Dear colleague,

Your readings of GeO pressure on either side of the Ge–GeO₂ boundary fix both the position and the height of the monoxide peak, even though no reading was taken at the peak itself. Here is the inference, with the data errors carried through.

THE DATA

All values were made for this exercise and rounded as data are. The temperature is 650 °C, with 0 °C = 273.15 K, and is taken as exact. By oxygen pressure pO₂ I mean the pressure of ideal O₂ gas with the oxygen chemical potential of the run. Each pair gives pO₂, then the equilibrium partial pressure pGeO.

Over pure Ge:
  2 × 10⁻²⁰ Pa → 0.52 Pa
  10⁻¹⁹ Pa → 1.09 Pa
  5 × 10⁻¹⁹ Pa → 2.46 Pa

Over pure GeO₂:
  10⁻¹⁷ Pa → 2.29 Pa
  5 × 10⁻¹⁷ Pa → 0.98 Pa
  2 × 10⁻¹⁶ Pa → 0.51 Pa

Three kinds of error are given as standard deviations of natural logarithms, independent of each other and of zero mean:
  u_r = 0.04, separately for each pGeO reading
  u_c = 0.10, one common calibration error of all pGeO readings
  u_g = 0.05, one common scale error of all pO₂ values

Wanted are the two equilibrium constants, the peak and its uncertainty.

THE MODEL

The gases are ideal, Ge and GeO₂ are the only condensed phases, and each has activity 1 when present. With the standard pressure p° = 10⁵ Pa, write x = pO₂/p° and y = pGeO/p°. The two reactions give

  Ge + ½ O₂ = GeO:    y = K₁ x^(1/2)
  GeO₂ = GeO + ½ O₂:    y = K₂ x^(−1/2)

Subtracting the second reaction from the first gives Ge + O₂ = GeO₂, with constant K₁/K₂. Both solids therefore coexist at

  x* = K₂/K₁.

Below x*, equilibrium with pure Ge gives GeO₂ the activity x/x* < 1, so the oxide is absent and the rising branch holds. Above x*, equilibrium with pure GeO₂ gives Ge the activity x*/x < 1, so the element is absent and the falling branch holds. The maximum is thus at x*, and its height is

  y* = K₁ (x*)^(1/2) = (K₁K₂)^(1/2).

It is a kink: the slope d ln y/d ln x jumps from +½ to −½. Dividing either branch by y* gives y/y* = exp(−½ |ln(x/x*)|), so a fourfold change of pO₂ from its value at the peak, in either direction, halves pGeO.

THE INFERENCE

With the slopes fixed, least squares in ln y leaves one constant per branch. Setting the derivative of the sum of squares to zero gives the means

  ln K₁ = mean of (ln y − ½ ln x) over the Ge runs
  ln K₂ = mean of (ln y + ½ ln x) over the GeO₂ runs

Your data yield K₁ = 1.12 × 10⁷ and K₂ = 2.25 × 10⁻¹⁶. Hence

  pO₂* = p° K₂/K₁ = 2.02 × 10⁻¹⁸ Pa
  pGeO* = p° (K₁K₂)^(1/2) = 5.02 Pa

The inferred pO₂* lies between your two groups of runs, as the assignment of the branches requires.

The oxygen pressure pO₂ is varied in the figure at a fixed temperature of 650 °C; the curve is the equilibrium pGeO given by the two fitted constants, and the points are your readings. The rising and falling branches meet in a kink at pO₂*, where the inferred pGeO of 5.02 Pa stands well above every reading.

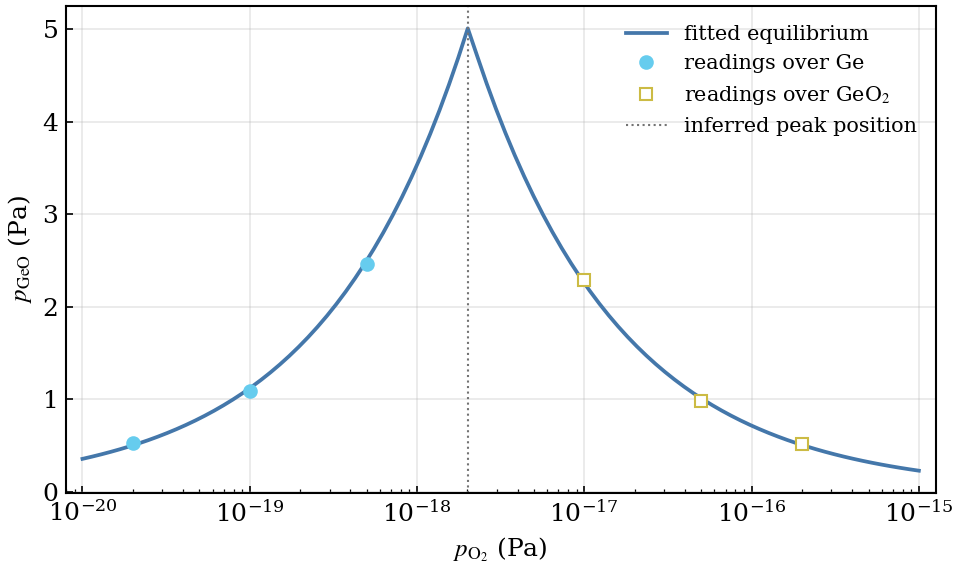

The residuals test the slopes. Common errors cancel in them, because each shifts all points of a branch equally. The sum of squared residuals divided by u_r² has expectation 4, from six readings less two fitted constants. Here it is 2.3, so the scatter does not exceed what the reading errors predict.

HOW THE ERRORS CARRY THROUGH

Let c be the common error in ln y, g the common error in ln x, and r₁ and r₂ the mean reading errors of the Ge and GeO₂ groups. Inserting measured = true + error into the two means gives

  δ ln K₁ = c − g/2 + r₁
  δ ln K₂ = c + g/2 + r₂

The peak coordinates therefore carry the errors

  δ ln x* = δ ln K₂ − δ ln K₁ = g + r₂ − r₁
  δ ln y* = ½ (δ ln K₁ + δ ln K₂) = c + ½ (r₁ + r₂)

The GeO calibration cancels from the position, and the oxygen scale cancels from the height. Each group has three readings, so r₁ and r₂ each have variance u_r²/3, and

  u²(ln x*) = u_g² + 2u_r²/3
  u²(ln y*) = u_c² + u_r²/6

The covariance of ln x* and ln y* is zero, since r₁ and r₂ have equal variances. To first order, the relative standard uncertainties are 6.0 % for pO₂* and 10 % for pGeO*.

The constants themselves are correlated, with covariance u_c² − u_g²/4. If you quoted K₁ and K₂ with separate error bars and combined them as independent, you would assign pO₂* an uncertainty of 15 %, which is too large. Please report the covariance too.

The position also gives the standard Gibbs energy of Ge + O₂ = GeO₂:

  ΔG° = RT ln x* = −401 kJ/mol, with standard uncertainty RT u(ln x*) = 0.46 kJ/mol.

This value belongs to the exercise's data. For the position of the peak, a better GeO calibration gains you nothing; a better oxygen scale or more readings on both branches will.